To read a spectrum like this, start with areas. The vertical axis gives thermal conductance per unit frequency, so the area under the blue curve is the conductance $h$ of the film's surface. The grey box in each panel is your unit of area, and its value changes with the axes.

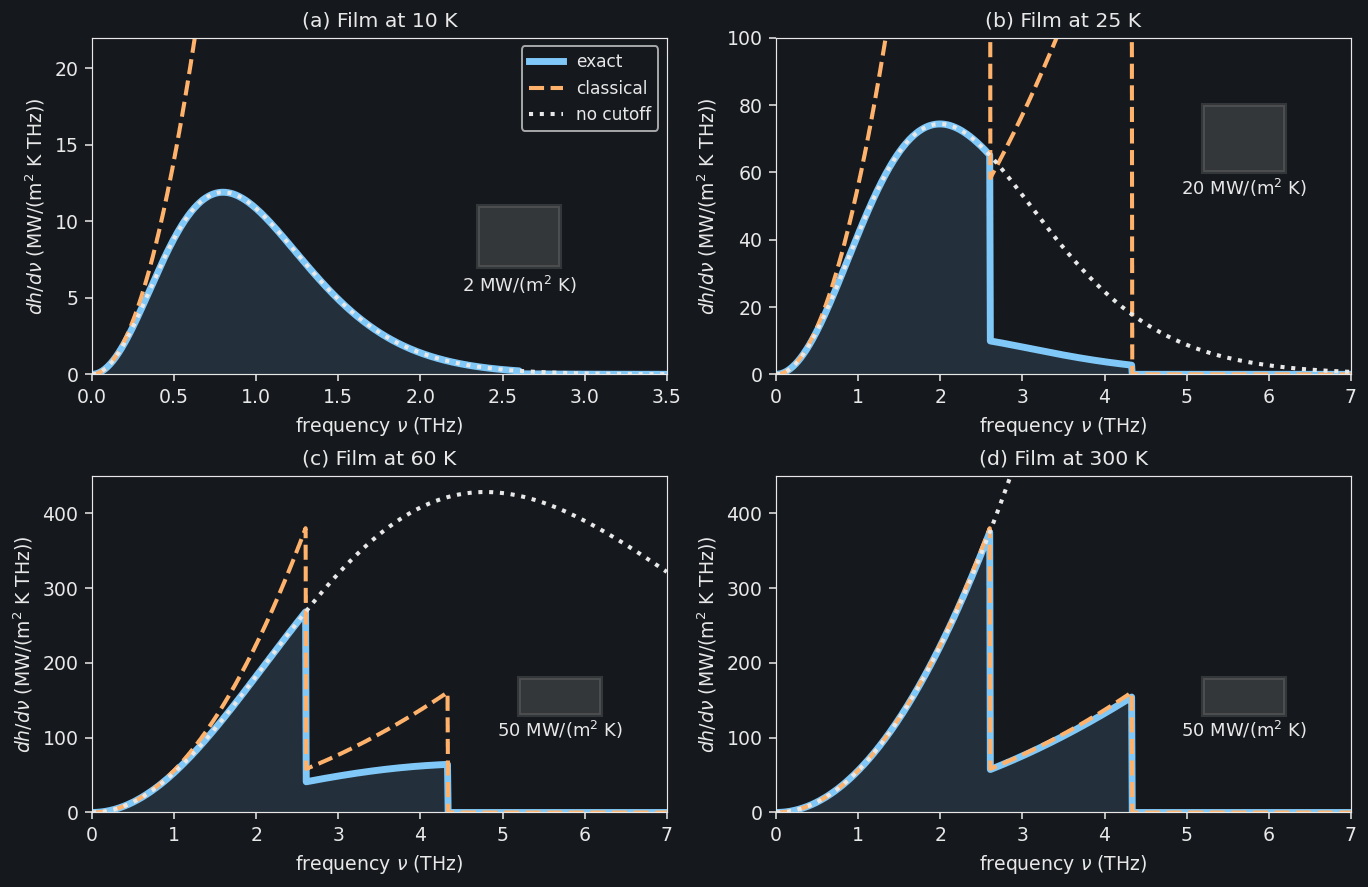

The model is an amorphous film with one fast longitudinal sound branch and two slower transverse ones. Every phonon that reaches the surface crosses it. **How much of $h$ does the longitudinal branch carry?** No curve shows this, but the steps give it away.

**1. Identify the step.** At 2.6 THz both transverse branches end. What remains is purely longitudinal, up to 4.3 THz.

**2. Find the share at 300 K.** In (d) the blue curve rises almost as $\nu^2$, and the area under such a curve from zero is one third of base times height.

- Up to the step: $2.6\times375/3\approx325$ MW/(m² K).
- Beyond it: width times mean height, about 180. The total is about 505.
- Longitudinal alone: continue the right-hand piece back to the origin as a parabola. Take one third of 4.3 THz times the height at its right edge. You should get about 220, or 44% of the total.

**3. Find the share at 10 K.** Below 2.6 THz all three branches follow $\nu^2$ with the same thermal factor, so their proportions are fixed. Read them at the step in (b): divide the blue height just after the drop by the height just before. That is about 15%. Nearly all the area in (a) lies below 2.6 THz, so the same share applies there. Count the boxes that fit under that curve and take 15%: the longitudinal part is about one box.

Warming thus triples the share, because the slow branches run out of modes first. This relies on giving each branch equally many modes. With one common cutoff frequency, the share would stay at 15%. Many vibrations in a real glass aren't sound waves at all, so the split belongs to the model.